## Appendix. Equilibrium pressure over a biaxially stressed film

### A.1 System, conventions and result

A flat film of a solid S of fixed composition exchanges matter with a gas through the reaction

$$\mathrm{S(s)}+a\,\mathrm{X(g)}\rightleftharpoons \mathrm{Y(g)}, \tag{A1}$$

so that one mole of the product Y carries one mole of film units. For molybdenum in chlorine, X is $\mathrm{Cl_2}$, Y is $\mathrm{MoCl}_x$ and $a=x/2$. The gases are ideal, the temperature $T$ is uniform, and the partial pressure $p_X$ is fixed. An inert diluent keeps the total pressure $P$ constant when the partial pressure of Y changes.

The reference state, called relaxed, is the film at temperature $T$ under the hydrostatic pressure $P$. Its molar volume is $V_m$, and the equilibrium pressure of Y over it is $p_0$. Strains are measured from this state. Stresses are counted in excess of the hydrostatic stress $-P$ and are positive in tension.

Axes 1 and 2 lie in the film plane and axis 3 is normal to it. The stressed film has $\sigma_{11}=\sigma_{22}=\sigma$, $\sigma_{33}=0$ and no shear. A rigid support imposes the in-plane strain $\varepsilon$, while the normal strain $\eta$ is free. The film is elastic and isotropic, with isothermal Young's modulus $E$ and Poisson ratio $\nu$. Material added at the surface takes the in-plane strain of the film. Energies are kept to second order in the strain.

Under these premises the equilibrium pressure $p$ of Y over the stressed film obeys

$$\Delta\equiv\ln\frac{p}{p_0}=\frac{V_m(1-\nu)\,\sigma^2}{E\,RT}, \tag{A2}$$

where $R$ is the gas constant.

### A.2 First derivation: a reversible isothermal cycle

Hooke's law for the stated stress gives

$$\varepsilon=\frac{(1-\nu)\sigma}{E}=\frac{\sigma}{M},\qquad \eta=-\frac{2\nu\sigma}{E},\qquad M\equiv\frac{E}{1-\nu}, \tag{A3}$$

with $M$ the biaxial modulus. Consider a square sheet of side $L$ and thickness $d$, held at its edges by clamps that act as the support. At an intermediate stress $\sigma'$ each edge carries the force $\sigma'Ld$, and opposite edges separate by $L\,\mathrm d\varepsilon'$ in a small extension. The two in-plane directions together take up the work $2\sigma'L^2d\,\mathrm d\varepsilon'$. The faces carry no excess stress, so the change of thickness adds nothing. The work of loading per unit relaxed volume is therefore

$$w=\int_0^{\varepsilon}2M\varepsilon'\,\mathrm d\varepsilon'=M\varepsilon^2=\frac{(1-\nu)\sigma^2}{E}. \tag{A4}$$

Now provide two chambers at the same $T$, $P$ and $p_X$, one containing Y at pressure $p$ and the other at $p_0$. Gases enter and leave through membranes, each permeable to one species and backed by a piston. The reaction can be blocked at will, and moving the sheet between chambers costs no work. Work done on the system counts as positive. A relaxed sheet of $n_1$ moles is taken through five reversible steps.

1. **Loading.** With the reaction blocked, the sheet is brought to the stress $\sigma$. The work is $W_1=n_1V_mw+W_s$, where $W_s$ is the work spent on the surfaces, taken to be independent of thickness.

2. **Etching.** In the chamber at $p$, with the clamps fixed, $n$ moles of solid are converted to Y, leaving $n_2=n_1-n$. The remaining solid keeps its strain and hence its stress, so equilibrium holds throughout. The clamps do not move and do no work. Pushing in $an$ moles of X takes the work $anRT$, and withdrawing $n$ moles of Y returns $nRT$. Thus $W_2=(a-1)nRT$.

3. **Unloading.** With the reaction blocked, the thinner sheet is returned to zero strain. The work is $W_3=-n_2V_mw+W_s'$, where the surface term $W_s'$ is again independent of thickness.

4. **Change of gas pressure.** The withdrawn Y is taken isothermally from $p$ to $p_0$, with
$$W_4=-\int_{nRT/p}^{nRT/p_0}\frac{nRT}{V}\,\mathrm dV=-nRT\ln\frac{p}{p_0}.$$

5. **Regrowth.** In the chamber at $p_0$, the $n$ moles of Y deposit their solid on the relaxed sheet and give back $an$ moles of X. This reverses the gas transfers of step 2, so $W_5=-(a-1)nRT$.

The sheet and the gases are now in their initial states. The constant pressure $P$ also does work as the volume of the solid changes, but that volume returns to its initial value and this work sums to zero.

By Kelvin's statement of the second law, a cycle in contact with a single heat bath cannot deliver work. A reversible cycle can be run in either direction, so its total work vanishes:

$$\sum_{i=1}^{5}W_i=n\left[V_mw-RT\ln\frac{p}{p_0}\right]+W_s+W_s'=0. \tag{A5}$$

This holds for every $n$, and the surface terms do not depend on $n$. The bracket must therefore vanish by itself. Inserting (A4) gives (A2).

### A.3 Second derivation: counting of states

Let the film contain $N$ units, each of relaxed volume $v=V_m/N_A$, with $N_A$ the Avogadro constant. Give it homogeneous normal strains $\varepsilon_1,\varepsilon_2,\varepsilon_3$, and treat its vibrations as harmonic oscillators with strain-dependent frequencies $\omega_j$. Summing over the oscillator states and including the Boltzmann factor of the external pressure gives the statistical weight $\exp(-Ng/k_BT)$, where

$$g=u+\frac{k_BT}{N}\sum_j\ln\left(2\sinh\frac{\hbar\omega_j}{2k_BT}\right)+Pv\,(1+\varepsilon_1)(1+\varepsilon_2)(1+\varepsilon_3). \tag{A6}$$

Here $k_B=R/N_A$, and $u$ is the strain-dependent free energy per unit with the nuclei at rest on their sites. The film is taken thick enough that $g$ is independent of $N$.

The relaxed state is the minimum of $g$ at the given $T$ and $P$. The terms linear in strain from the three parts of (A6) therefore cancel. Since the three axes are equivalent, the second-order expansion contains two constants:

$$g=g_0+v\left[\tfrac12C_{11}\left(\varepsilon_1^2+\varepsilon_2^2+\varepsilon_3^2\right)+C_{12}\left(\varepsilon_1\varepsilon_2+\varepsilon_2\varepsilon_3+\varepsilon_3\varepsilon_1\right)\right]. \tag{A7}$$

Stability of the minimum requires $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$, which together make $C_{11}$ positive. To first order in strain the stresses are $\sigma_{ii}=v^{-1}\partial g/\partial\varepsilon_i$, so $C_{11}$ and $C_{12}$ are the isothermal stiffnesses.

Set $\varepsilon_1=\varepsilon_2=\varepsilon$ and $\varepsilon_3=\eta$, and complete the square in $\eta$:

$$g=g_0+vM_C\,\varepsilon^2+\tfrac12vC_{11}\left(\eta+\frac{2C_{12}}{C_{11}}\varepsilon\right)^2,\qquad M_C\equiv C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{A8}$$

The thickness is free to fluctuate, so the partition function of the film is, up to a constant factor, the Gaussian integral

$$Q_N=\int_{-\infty}^{\infty}e^{-Ng/k_BT}\,\mathrm d\eta=\sqrt{\frac{2\pi k_BT}{NvC_{11}}}\;\exp\left[-\frac{N\left(g_0+vM_C\varepsilon^2\right)}{k_BT}\right]. \tag{A9}$$

The mean normal strain is $\langle\eta\rangle=-2C_{12}\varepsilon/C_{11}$. The mean normal stress is then zero, and the mean in-plane stress is

$$\sigma=(C_{11}+C_{12})\,\varepsilon+C_{12}\langle\eta\rangle=M_C\,\varepsilon. \tag{A10}$$

Let $z_X$ and $z_Y$ be the molecular partition functions per unit volume, with the same zero of energy as $g$. A gas of $m$ molecules of Y in a volume $V$ has the partition function $(z_YV)^m/m!$. The same expression for a large reservoir of X shows that removing one molecule multiplies its partition function by $\lambda=p_X/(z_Xk_BT)$. The state in which $m$ film units have reacted thus has the weight

$$\Omega(m)=Q_{N-m}\,\lambda^{am}\,\frac{(z_YV)^m}{m!}.$$

Inserting (A9) gives

$$\frac{\Omega(m)}{\Omega(0)}=\sqrt{\frac{N}{N-m}}\;\frac{y^m}{m!},\qquad y=z_YV\lambda^a\exp\frac{g_0+vM_C\varepsilon^2}{k_BT}. \tag{A11}$$

For $N\to\infty$ at fixed $m$ the square root tends to 1. The distribution of $m$ is then a Poisson distribution with mean $e^{-y}\sum_m m\,y^m/m!=y$, and the pressure of Y is

$$p=\frac{y\,k_BT}{V}=k_BT\,z_Y\lambda^a\exp\frac{g_0+vM_C\varepsilon^2}{k_BT}. \tag{A12}$$

Dividing by the value at $\varepsilon=0$, at the same $\lambda$, and using (A10) gives

$$\ln\frac{p}{p_0}=\frac{vM_C\,\varepsilon^2}{k_BT}=\frac{V_m\sigma^2}{M_C\,RT}. \tag{A13}$$

To express $M_C$ through $E$ and $\nu$, apply (A7) to uniaxial stress along axis 1. The conditions $\sigma_{22}=\sigma_{33}=0$ give $\varepsilon_2=\varepsilon_3=-\nu\varepsilon_1$ and $\sigma_{11}=E\varepsilon_1$, with

$$\nu=\frac{C_{12}}{C_{11}+C_{12}},\qquad E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}. \tag{A14}$$

Hence $E/(1-\nu)=(C_{11}-C_{12})(C_{11}+2C_{12})/C_{11}=M_C$, and (A13) is (A2).

### A.4 What each route assumes

**Both routes** use the premises of Section A.1: a flat elastic film of fixed composition, homogeneous stress, a face with no excess normal load, growth at the imposed in-plane strain, ideal gases at fixed $T$, $P$ and $p_X$, and energies to second order in strain.

**The cycle** assumes Kelvin's statement and Hooke's law with given $E$ and $\nu$. It requires a reversible path, with selective membranes, a reaction that can be blocked, and surface work independent of thickness. It uses no model of atomic motion, and it determines the ratio $p/p_0$ without determining $p_0$. No term linear in $\sigma$ appears because the edge force in (A4) starts from zero.

**The counting of states** assumes Boltzmann weights, harmonic vibrations with strain-dependent frequencies, a stable minimum of $g$, a large reservoir of X and the thick-film limit. It requires no path between the two states, and (A12) at $\varepsilon=0$ gives $p_0$ itself. No linear term appears because the relaxed state minimizes $g$. The form (A7) also holds for a cubic crystal with its cube axes along 1, 2 and 3, so (A13) extends to a (001) film of such a crystal.

### A.5 Consequences and a model of molybdenum in chlorine

Equation (A2) is even in $\sigma$: to second order, tension and compression of equal magnitude raise the equilibrium pressure by the same factor. When the actual pressure of Y lies between $p_0$ and $p$, the approach to equilibrium deposits solid on a relaxed film and etches a stressed one.

The shift $\Delta$ does not depend on $a$. If the pressure of Y is held fixed instead of $p_X$, (A12) requires $p_X^a\,e^{\Delta}$ to stay constant. The equilibrium pressure of X then moves from its relaxed value $p_{X,0}$ according to

$$\ln\frac{p_X}{p_{X,0}}=-\frac{\Delta}{a}. \tag{A15}$$

Take a model Mo film under a tension of 1 GPa in $\mathrm{Cl_2}$ at 800 K. The compiled room-temperature stiffnesses of bcc Mo are $C_{11}$ = 463.7 GPa and $C_{12}$ = 157.8 GPa (Blaschke). The model is assumed to be isotropic and to have these values as its isothermal stiffnesses at the working temperature. Its molar volume is assumed to be 10 cm³/mol. Equations (A14), (A3), (A4) and (A2) give the following values for the model.

| Quantity | Value |
|---|---|
| Young's modulus $E$ | 384 GPa |
| Poisson ratio $\nu$ | 0.254 |
| Biaxial modulus $M$ | 514 GPa |
| In-plane strain $\varepsilon$ | 0.195 % |
| Normal strain $\eta$ | −0.132 % |
| Molar elastic energy $V_mw$ | 19.5 J/mol |
| $RT$ | 6.65 kJ/mol |
| $\Delta=\ln(p/p_0)$ | 0.00292 |

At fixed chlorine pressure, the equilibrium pressure of each chloride $\mathrm{MoCl}_x$ over the model film rises by 0.293 %. For an assumed product $\mathrm{MoCl_4}$, with $a$ = 2, held at fixed pressure, (A15) lowers the chlorine pressure at which deposition turns into etching by 0.146 %.

The plot below shows both relative changes against the stress $\sigma$, from (A2) and (A15), for the model film at 800 K with $a$ = 2; the vertical line marks the tension of 1 GPa. Both curves are nearly parabolic and even in $\sigma$, so compression shifts the equilibrium exactly as much as an equal tension does. The chloride pressure at fixed chlorine pressure rises, while the chlorine pressure at fixed $\mathrm{MoCl_4}$ pressure falls by about half as much.

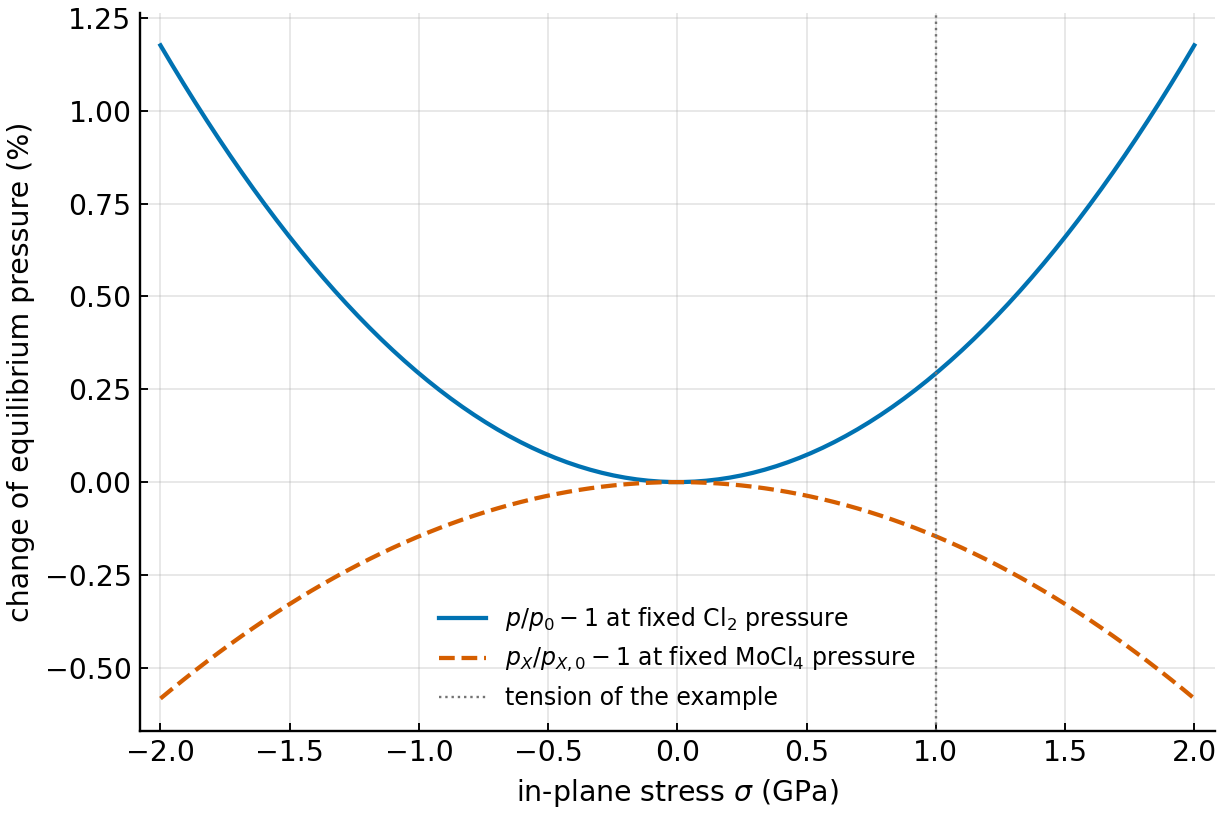

